# Radical budget per converted site: H atoms on a chlorine-terminated Ti film

## 1. Model and conventions

Half-reaction: a hydrogen atom removes one chlorine atom from the film surface,

$$\mathrm{H(g)} + \mathrm{Cl{-}Ti(surface)} \rightarrow \mathrm{HCl(g)} + \mathrm{Ti(surface)} .$$

- A site is **open** while it still carries its Cl, and **converted** once the Cl has left.
- $N_0$: areal density of open sites at the start. The sites tile the surface, each with area $1/N_0$.
- $\theta$: open fraction. Start $\theta=1$, end $\theta=\varepsilon$, with $0<\varepsilon<1$. The converted fraction is then $1-\varepsilon$.
- $\Phi$: hits of H atoms per unit area and time, uniform over the film. An atom that returns to the gas and strikes again counts as a new hit.

Each hit has one of three outcomes:

| Outcome | Probability at open fraction $\theta$ | Atom consumed? |
|---|---|---|
| conversion of an open site | $s\theta$ | yes |
| recombination to H$_2$ | $r$ | yes |
| return to the gas as H | $1-r-s\theta$ | no |

Premises:

- $s>0$ and $r>0$ are constants with $r+s\le 1$.
- $r$ is the same on open and converted sites.
- $r$ counts lost atoms, so one H$_2$ molecule stands for two losses.
- HCl does not return to the surface.
- The film stores no net hydrogen.

Abbreviation: $\rho=r/s$.

**Two denominators.** "Per initial site" divides by $N_0$. "Per converted site" divides by $N_0(1-\varepsilon)$. The two differ by the factor $1-\varepsilon$.

## 2. Result

Exposure time at constant flux:

$$t_\varepsilon=\frac{N_0}{s\Phi}\ln\frac1\varepsilon . \tag{1}$$

Atoms lost to recombination, per initial site:

$$Q=\frac rs\ln\frac1\varepsilon . \tag{2}$$

Atoms consumed in total, per converted site:

$$B=1+\frac rs\,\frac{\ln(1/\varepsilon)}{1-\varepsilon} . \tag{3}$$

The 1 in (3) is the atom that leaves as HCl. The second term is $Q$ shared among the converted sites.

## 3. First derivation: rate equation

**Step 1. Balance of open sites.** The density of open sites is $N_0\theta$. Conversions occur at the rate $s\Phi\theta$ per area, and each removes one open site:

$$N_0\frac{d\theta}{dt}=-s\Phi\theta . \tag{4}$$

**Step 2. Time.** Separate the variables and integrate from $\theta=1$ to $\theta=\varepsilon$:

$$t_\varepsilon=\frac{N_0}{s\Phi}\int_\varepsilon^1\frac{d\theta}{\theta}=\frac{N_0}{s\Phi}\ln\frac1\varepsilon .$$

This is (1). The course of the open fraction is $\theta(t)=e^{-s\Phi t/N_0}$.

**Step 3. Recombination.** The loss rate per area is $r\Phi$, independent of $\theta$. Per initial site:

$$Q=\frac1{N_0}\int_0^{t_\varepsilon}r\Phi\,dt=\frac{r\Phi t_\varepsilon}{N_0}=\frac rs\ln\frac1\varepsilon .$$

This is (2).

**Step 4. Conversion.** Atoms spent on conversion, per initial site:

$$\frac1{N_0}\int_0^{t_\varepsilon}s\Phi\,\theta(t)\,dt=1-e^{-s\Phi t_\varepsilon/N_0}=1-\varepsilon .$$

**Step 5. Budget.** Add steps 3 and 4, then divide by the converted fraction:

$$B=\frac{(1-\varepsilon)+\rho\ln(1/\varepsilon)}{1-\varepsilon}=1+\rho\,\frac{\ln(1/\varepsilon)}{1-\varepsilon} .$$

This is (3).

**Balance of hits.** The number of hits per initial site is $\Phi t_\varepsilon/N_0=\ln(1/\varepsilon)/s$. Subtracting the consumed atoms leaves the returns:

$$\frac{1-r}{s}\ln\frac1\varepsilon-(1-\varepsilon) .$$

This is positive, because $(1-r)/s\ge1$ and $\ln(1/\varepsilon)>1-\varepsilon$.

## 4. Second derivation: counting losses between conversions

No differential equation is used here. Take a patch of $M$ sites, all open at first. Stop when $m=\varepsilon M$ are open, with $m\ge1$ an integer. Each hit strikes one of the $M$ sites at random, independently of earlier hits.

**Step 1. One stage.** Stage $k$ lasts while exactly $k$ sites are open. A hit converts a site with probability

$$p_k=\frac{sk}{M},$$

and recombines with probability $r$. Returns change nothing and can be struck from the record. Among the consuming hits, the share that converts is

$$q_k=\frac{p_k}{p_k+r} .$$

**Step 2. Losses in one stage.** Let $J_k$ be the number of recombined atoms before the conversion that ends the stage. It takes the value $j$ when $j$ recombinations precede one conversion:

$$P(J_k=j)=(1-q_k)^j q_k,\qquad j=0,1,2,\dots$$

With $\sum_j jx^j=x/(1-x)^2$ at $x=1-q_k$, the mean is

$$\langle J_k\rangle=\frac{1-q_k}{q_k}=\frac r{p_k}=\frac{\rho M}{k} . \tag{5}$$

**Step 3. All stages.** The patch passes through $k=M,M-1,\dots,m+1$. Sum the means and divide by $M$:

$$\langle Q_M\rangle=\frac1M\sum_{k=m+1}^{M}\frac{\rho M}{k}=\rho\sum_{k=m+1}^{M}\frac1k . \tag{6}$$

**Step 4. Large patch.** Since $1/x$ decreases,

$$\int_k^{k+1}\frac{dx}{x}<\frac1k<\int_{k-1}^{k}\frac{dx}{x} .$$

Summing over the stages gives

$$\ln\frac{M+1}{m+1}<\sum_{k=m+1}^{M}\frac1k<\ln\frac Mm . \tag{7}$$

Let $M\to\infty$ at fixed $\varepsilon=m/M$. Both bounds tend to $\ln(1/\varepsilon)$, so $\langle Q_M\rangle\to\rho\ln(1/\varepsilon)$. This is (2).

**Step 5. Scatter.** The geometric distribution has variance $(1-q_k)/q_k^2=r(r+p_k)/p_k^2$. The stages are independent, so their variances add:

$$\mathrm{Var}\,Q_M=\frac1{M^2}\sum_{k=m+1}^{M}\frac{r(r+p_k)}{p_k^2}
=\rho^2\sum_{k=m+1}^{M}\frac1{k^2}+\frac\rho M\sum_{k=m+1}^{M}\frac1k . \tag{8}$$

The first sum is below $\int_m^M dx/x^2=1/m-1/M$, the second below $\ln(M/m)$. Hence the variance tends to zero as $M\to\infty$ at fixed $\varepsilon$. By Chebyshev's inequality, the probability that $Q_M$ differs from $\rho\ln(1/\varepsilon)$ by more than a fixed amount tends to zero. The result therefore describes a single large film as well as the average over many films.

**Step 6. Time.** The patch has area $M/N_0$. Let hits arrive as a Poisson process of rate $\Phi M/N_0$. Keeping each hit with probability $p_k$ gives a Poisson process of conversions, of rate

$$p_k\frac{\Phi M}{N_0}=\frac{s\Phi k}{N_0} .$$

The mean duration of stage $k$ is the inverse of this rate. The mean exposure time is

$$\langle t\rangle=\frac{N_0}{s\Phi}\sum_{k=m+1}^{M}\frac1k\;\longrightarrow\;\frac{N_0}{s\Phi}\ln\frac1\varepsilon .$$

This is (1).

**Step 7. Budget.** The patch undergoes $M-m$ conversions, each using one atom. Total consumption per converted site, averaged over histories, is

$$\frac{(M-m)+M\langle Q_M\rangle}{M-m}\;\longrightarrow\;1+\rho\,\frac{\ln(1/\varepsilon)}{1-\varepsilon} .$$

This is (3).

## 5. What each route assumes

**Both routes** use the premises of section 1: one atom per removed Cl, constant $s$ and $r$, uniform hits, no return of HCl and no net storage of H.

**The rate equation** adds:

- The open fraction is a continuous, differentiable function of time.
- The share of hits that land on open sites equals $\theta$ at each moment.
- Conversion and recombination proceed at their mean rates, without scatter.

**The counting route** adds:

- Sites are discrete, and each hit strikes one of them with equal probability.
- The outcome of a hit depends on the state of the struck site, not on earlier hits.
- $M\to\infty$ at fixed $\varepsilon$, for the logarithm to replace the sum.
- Poisson arrivals, for the exposure time. Steps 1 to 5 and step 7 need no clock.

**Where constant $r$ enters.** Let recombination have probability $r_o$ on open sites and $r_c$ on converted sites, with $r_o+s\le1$ and $r_c\le1$. The mean probability per hit is $r_o\theta+r_c(1-\theta)$. By (4), a decrease $-d\theta$ takes $-d\theta/(s\theta)$ hits per initial site. The first route then gives

$$Q=\int_\varepsilon^1\frac{r_o\theta+r_c(1-\theta)}{s\theta}\,d\theta
=\frac{r_o}{s}(1-\varepsilon)+\frac{r_c}{s}\left[\ln\frac1\varepsilon-(1-\varepsilon)\right] . \tag{9}$$

In the second route, the mean loss in stage $k$ becomes $r_o/s+(r_c/s)(M/k-1)$. Summation over the stages and the large-patch limit again give (9). For $r_o=r_c=r$ it reduces to (2). The logarithm carries $r_c$: it comes from atoms lost on sites already converted.

## 6. Reading the result

**Average of an inverse.** Write

$$\frac{\ln(1/\varepsilon)}{1-\varepsilon}=\frac1{1-\varepsilon}\int_\varepsilon^1\frac{d\theta}{\theta} .$$

This is the mean of $1/\theta$ over the range of open fractions passed through. It tends to 1 for $\varepsilon\to1$ and grows as $\varepsilon$ falls. So $B$ starts from $1+r/s$ and rises with conversion.

**Marginal cost.** Differentiate $Q$ with respect to the converted fraction $1-\varepsilon$:

$$\frac{dQ}{d(1-\varepsilon)}=\frac{r}{s\varepsilon} . \tag{10}$$

At open fraction $\varepsilon$, one further conversion costs $r/(s\varepsilon)$ recombined atoms.

The plot below compares this marginal cost with the average budget $B$ for an assumed ratio $r/s$ = 5, both including the one atom that leaves as HCl. The curves nearly coincide at the start of the exposure and separate as $\varepsilon$ falls. At $\varepsilon$ = 0.01 the next conversion consumes a mean of 501 atoms, while the average over all sites converted so far is 24.3.

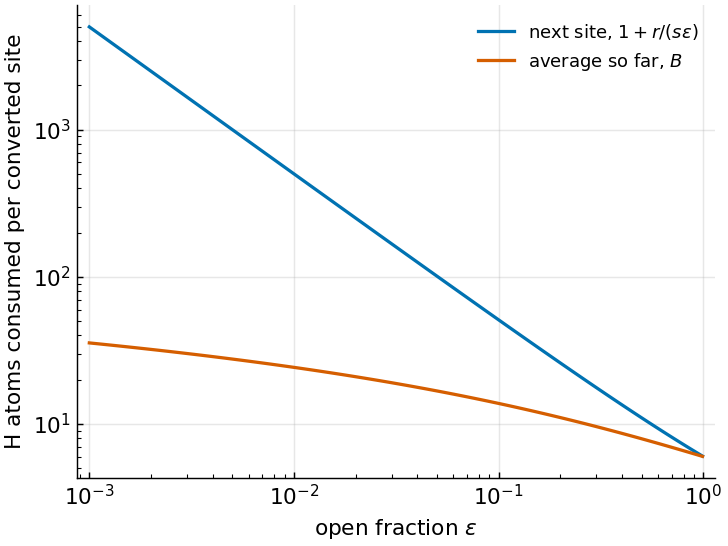

**Equal cost per decade.** Each tenfold reduction of $\varepsilon$ adds $(r/s)\ln10$ to $Q$. The number of sites gained falls tenfold from one such step to the next.

**Flux and site density.** $Q$ and $B$ contain neither $\Phi$ nor $N_0$. A larger flux shortens the exposure at an unchanged number of atoms consumed.

**Variable flux.** With $\Phi(t)$ in (4), integration gives

$$\int_0^{t}\Phi(t')\,dt'=\frac{N_0}{s}\ln\frac1\varepsilon . \tag{11}$$

Multiplication by $r/N_0$ returns (2). The pulse shape changes the time, not the budget.

## 7. Worked model film

Assumed parameters: $N_0$ = 5 × 10¹⁴ cm$^{-2}$, $s$ = 0.02, $r$ = 0.1. The given flux is $\Phi$ = 10¹⁷ cm$^{-2}$ s$^{-1}$. The numbers below belong to this model, with $\rho$ = 5.

| $\varepsilon$ | $t_\varepsilon$ (seconds) | Hits per initial site | $Q$ per initial site | $Q/(1-\varepsilon)$ per converted site | $B$ |
|---|---|---|---|---|---|
| 0.1 | 0.576 | 115 | 11.5 | 12.8 | 13.8 |
| 0.01 | 1.15 | 230 | 23.0 | 23.3 | 24.3 |
| 0.001 | 1.73 | 345 | 34.5 | 34.6 | 35.6 |

At $\varepsilon$ = 0.01, the share of consumed atoms that remove a Cl is $1/B$ = 0.0412.

**Cost of the late sites.** Between open fractions $\varepsilon_1$ and $\varepsilon_2<\varepsilon_1$, the recombined atoms per site converted in that interval are

$$\rho\,\frac{\ln(\varepsilon_1/\varepsilon_2)}{\varepsilon_1-\varepsilon_2} .$$

From 0.1 to 0.01 this is 128. From 0.01 to 0.001 it is 1280.

**A finite patch.** Take $M$ = 1000 sites and stop at $m$ = 10.

- Mean loss from (6): 22.8 atoms per initial site.
- Large-patch value from (2): 23.0.
- Standard deviation from (8): 1.54.

**Complete conversion.** Equation (2) diverges for $\varepsilon\to0$. A finite patch has a finite mean: setting $m=0$ in (6) gives 37.4 atoms per initial site. By (5), the last site alone accounts for a mean of $\rho M$ = 5000 recombined atoms.

## 8. Problems with solutions

**Problem 1: decaying pulse.** The flux is $\Phi(t)=\Phi_0e^{-t/\tau}$, with $\Phi_0$ equal to the flux of section 7 and $\tau$ = 2 seconds. When does the model film reach $\varepsilon$ = 0.01?

*Solution.* Insert the pulse in (11):

$$\Phi_0\tau\left(1-e^{-t/\tau}\right)=\frac{N_0}{s}\ln\frac1\varepsilon .$$

Divide by $\Phi_0\tau$ and use (1) with $\Phi=\Phi_0$:

$$t=-\tau\ln\left(1-\frac{t_\varepsilon}{\tau}\right),\qquad t_\varepsilon<\tau .$$

The result is 1.71 seconds, against 1.15 seconds at constant flux. For $\tau\le t_\varepsilon$ the pulse does not reach the target in finite time. The recombined number $Q$ is the same in both exposures that reach it.

**Problem 2: limited supply.** The film consumes $b$ = 10 atoms per initial site in total, then the exposure ends. What fraction remains open?

*Solution.* Conversion plus recombination must equal the supply:

$$b=1-\varepsilon+\rho\ln\frac1\varepsilon .$$

Rearrange to $\varepsilon/\rho+\ln\varepsilon=(1-b)/\rho$. Exponentiate and divide by $\rho$:

$$\frac\varepsilon\rho\,e^{\varepsilon/\rho}=\frac1\rho\,e^{(1-b)/\rho} .$$

The Lambert function $W$ solves $We^W=x$. On its real branch for positive argument,

$$\varepsilon=\rho\,W\!\left(\frac1\rho\,e^{(1-b)/\rho}\right) .$$

The open fraction is 0.160. The supply divides into 0.840 atoms for conversion and 9.16 for recombination, per initial site.

**Problem 3: which channel leads?** Compare recombination with conversion for $r\ge s$ and for $r<s$.

*Solution.* The ratio of the two rates is $r/(s\theta)$.

- For $r\ge s$ it exceeds 1 at each $\theta<1$. Recombination leads from the first conversion onward.
- For $r<s$ conversion leads while $\theta>r/s$, and recombination leads below that. Setting $\theta=r/s$ in $\theta(t)$ gives the time of the change, $t=(N_0/s\Phi)\ln(s/r)$.

The model film of section 7 has $r>s$ and belongs to the first case.